**Question: Which curve does the high-J break-off in Mg₂ (X state) follow, and what does its slope mean?**

I am working with a model of the Mg₂ X state. For each J, the trapped levels continue above the energy of two separated atoms and then stop. The stopping energy rises with J. What curve does it follow if the atoms attract as −C_n/rⁿ? And if I plot it against J(J+1), what do I learn from the slope?

**Answer**

The stopping energy is the top of the centrifugal barrier, and the slope gives the distance at which that top sits. The six problems below derive this and then apply it to Mg₂.

Conventions used throughout:

• r is the distance between the nuclei, μ the reduced mass, X = J(J+1), and κ = ħ²/(2μ).
• Energy zero is two separated atoms at rest, unless another zero is named.
• The electronic state carries no angular momentum, so rotation adds κX/r² to the rotationless potential U(r). The effective potential is V(r) = U(r) + κX/r².
• Tunnelling is left out. Atoms inside the barrier with an energy below its top V_b stay together; with an energy above V_b they can separate. The break-off energy at a given J is therefore V_b, and V_b as a function of X is the limiting curve of dissociation.

**Problem 1. Where is the barrier?**

Let U = −C_n/rⁿ with C_n > 0 and n > 2, and let J ≥ 1. Find the stationary point of V and show that it is a maximum.

Solution. Differentiate:

V′(r) = n C_n/rⁿ⁺¹ − 2κX/r³

Setting this to zero and multiplying by rⁿ⁺¹ gives

r_b^(n−2) = n C_n/(2κX) = n μ C_n/[ħ² J(J+1)]

To find the type of stationary point, use this result to replace n C_n by 2κX r_b^(n−2):

V′(r) = (2κX/r³) [(r_b/r)^(n−2) − 1]

Since n > 2, the bracket is positive for r < r_b and negative for r > r_b. V rises up to r_b and falls beyond it, so r_b is a maximum. As X grows, r_b shrinks: faster rotation moves the barrier inwards.

**Problem 2. How high is it?**

Find V_b = V(r_b), first in terms of r_b and then in terms of X.

Solution. The condition V′(r_b) = 0 can be written as

κX/r_b² = (n/2) C_n/r_bⁿ

At the top, the centrifugal energy is thus n/2 times the size of the attraction. Adding the two terms of V gives

V_b = (n/2 − 1) C_n/r_bⁿ = (1 − 2/n) κX/r_b²

Now insert r_b from Problem 1 into the second form:

V_b = (1 − 2/n) κX [2κX/(n C_n)]^(2/(n−2))

The powers of X add up to 1 + 2/(n−2) = n/(n−2), hence

V_b ∝ [J(J+1)]^(n/(n−2))

For n = 6 these results become

r_b⁴ = 3C₆/(κX)
V_b = 2C₆/r_b⁶ = 2(κX)^(3/2)/√(27 C₆)

So for n = 6 the limiting curve is a straight line when plotted against X^(3/2), and it bends upwards when plotted against X.

**Problem 3. What does the slope measure?**

Find dV_b/dX, treating X as continuous. Then find where the tangent to the limiting curve meets the axis X = 0.

Solution. V_b depends on X in two ways: directly through the centrifugal term, and through the position r_b. By the chain rule,

dV_b/dX = ∂V/∂X + V′(r_b) · dr_b/dX

The second term vanishes because V′(r_b) = 0. What remains is

dV_b/dX = κ/r_b² = ħ²/(2μ r_b²)

This is the rotational constant, as an energy, of two atoms held at the distance r_b. The power law gives the same answer:

[n/(n−2)] V_b/X = [n/(n−2)] (1 − 2/n) κ/r_b² = κ/r_b²

The tangent at X meets the axis X = 0 at

V_b − X · κ/r_b² = U(r_b)

because subtracting the centrifugal energy from V leaves U. One tangent therefore supplies one point of the rotationless potential: its slope gives the distance and its intercept gives the energy.

The chain-rule argument did not use the form of U. It holds for any smooth U whose barrier top moves smoothly with X. The next problem uses this.

**Problem 4. Where does the limiting curve end?**

The pure attraction gives a barrier for every J ≥ 1. Add a repulsive wall:

U = β/r¹² − C₆/r⁶, with β > 0

The depth of this well is D = C₆²/(4β). Up to which X is there a barrier with a pocket inside it, and how high is the barrier at that point?

Solution. The derivative of V can be arranged as

V′(r) = (2/r³) [g(r) − κX], with g(r) = 3C₆/r⁴ − 6β/r¹⁰

The function g rises from −∞ to a single maximum and then falls towards zero. Setting g′ = 0 places the maximum at

r_c⁶ = 5β/C₆, with g(r_c) = 9C₆/(5r_c⁴)

If κX lies below g(r_c), V′ changes sign twice. The inner point is the minimum of the pocket and the outer one is the barrier top. If κX reaches or exceeds g(r_c), V has no pocket. The curve ends at

X_c = 9C₆/(5κ r_c⁴)

Now measure distance as x = r/r_c. At a stationary point κX = g(r), which gives

X/X_c = (5x⁶ − 2)/(3x¹⁰)

Putting κX = g(r) into V as well, and using C₆/r_c⁶ = 4D/5, gives

V_b = (4D/5) (2x⁶ − 1)/x¹²

With x running from ∞ down to 1, these two formulas trace the whole limiting curve. It ends at x = 1 with V_b = 4D/5. Dividing dV_b/dx by dX/dx returns κ/r_b², in agreement with Problem 3.

The wall has two effects at fixed X. It moves the barrier inwards, because 3C₆/r_b⁴ must now exceed κX. It also raises the barrier, because the argument of Problem 3 applied to β gives dV_b/dβ = 1/r_b¹² > 0.

**Problem 5. The limiting curve of the Mg₂ model**

Take two Mg atoms of mass 23.985 amu each. Assume C₆/(hc) = 3 × 10⁶ cm⁻¹ Å⁶ and a well depth D/(hc) = 400 cm⁻¹. Both are parameters of the model, so the results below belong to the model. Find the barrier for J = 20, 40, 60 and 80, with and without the wall, and find the last J that has a pocket.

Solution. The reduced mass is half the atomic mass, so

κ/(hc) = 1.406 cm⁻¹ Å²

Take J = 60 as the worked case, where X = 3660. For the attraction alone,

r_b = [3C₆/(κX)]^(1/4) = 6.47 Å
V_b/(hc) = 2C₆/(hc r_b⁶) = 82.0 cm⁻¹
slope/(hc) = κ/(hc r_b²) = 0.0336 cm⁻¹

With the wall, first solve X/X_c = (5x⁶ − 2)/(3x¹⁰) for the root x > 1. Then r_b = x r_c, and V_b follows from the second formula of Problem 4. The model has r_c = 4.59 Å and X_c = 8640.

Distances in Å, energies as V_b/(hc) in cm⁻¹:

J | r_b, attraction | V_b, attraction | r_b, with wall | V_b, with wall
20 | 11.1 | 3.19 | 11.1 | 3.19
40 | 7.90 | 24.6 | 7.87 | 24.7
60 | 6.47 | 82.0 | 6.37 | 83.1
80 | 5.61 | 193 | 5.37 | 201

From J = 40 to J = 60, the attraction alone raises the barrier by a factor of 3.33, which is the ratio of the two values of X^(3/2). The wall adds 1.4 % to the height at J = 60 and 3.8 % at J = 80.

The last J with a pocket is the largest whole number with J(J+1) < X_c:

J_max = 92

The limiting curve ends at V_b/(hc) = 4D/(5hc) = 320 cm⁻¹. Above J_max the effective potential of this model falls at every distance, so it traps no levels.

J(J+1) runs from its value at J = 1 to that at J_max in the plot of the two limiting curves, with the atomic mass fixed at 23.985 amu, C₆/(hc) at 3 × 10⁶ cm⁻¹ Å⁶ and, for the curve with the wall, D/(hc) at 400 cm⁻¹. Both curves bend upwards, and the wall lifts its curve visibly above the other only at high J. The straight line is the tangent to the curve with the wall at J = 60: its slope κ/(hc r_b²) gives r_b = 6.37 Å, and it meets the axis X = 0 below zero, at U(r_b)/(hc).

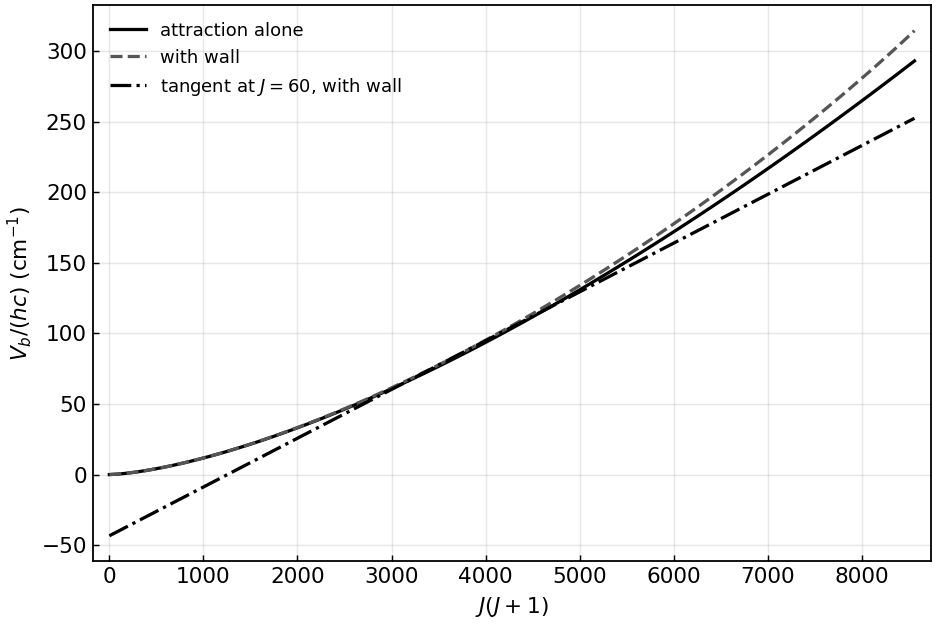

**Problem 6. Reading the Mg₂ break-off backwards**

Suppose the break-off energies are known but C₆ is not. Take two invented readings, measured from the lowest level of the molecule: 400 cm⁻¹ at J = 40 and 458 cm⁻¹ at J = 60. Describe them by the n = 6 attraction alone, with κ from Problem 5. Find the dissociation limit, the barrier distance at J = 60, and C₆.

Solution. The zero of energy is now the lowest level, so the limiting curve is shifted by the unknown dissociation limit T∞. As wavenumbers,

T(J) = T∞ + K X^(3/2)

Two readings fix the two unknowns:

K = [T(60) − T(40)]/[X₃^(3/2) − X₂^(3/2)] = 3.74 × 10⁻⁴ cm⁻¹
T∞ = T(40) − K X₂^(3/2) = 375.1 cm⁻¹

Here X₂ and X₃ are the values of J(J+1) at J = 40 and J = 60. The slope of the curve at J = 60 is

dT/dX = (3/2) K √X₃ = 0.0340 cm⁻¹

By Problem 3 this equals κ/(hc r_b²), so

r_b = √[κ/(hc · slope)] = 6.43 Å

Problem 1 with n = 6 then gives the strength of the attraction:

C₆/(hc) = κ X₃ r_b⁴/(3hc) = 2.94 × 10⁶ cm⁻¹ Å⁶

The intercept of the tangent gives the potential at that distance, relative to the separated atoms:

U(r_b)/(hc) = T(60) − X₃ · slope − T∞ = −41.4 cm⁻¹

This is minus one half of the barrier height T(60) − T∞ = 82.9 cm⁻¹, as V_b = 2C₆/r_b⁶ requires.

The slope must be that of the tangent. The straight line through the two readings has the slope 0.0287 cm⁻¹, which is smaller because the curve bends upwards. Used in place of the tangent at J = 60, it would put the barrier at 7.00 Å, which is too far out. And since C₆ varies as r_b⁴ at fixed X, that error in distance would enter C₆ with the fourth power.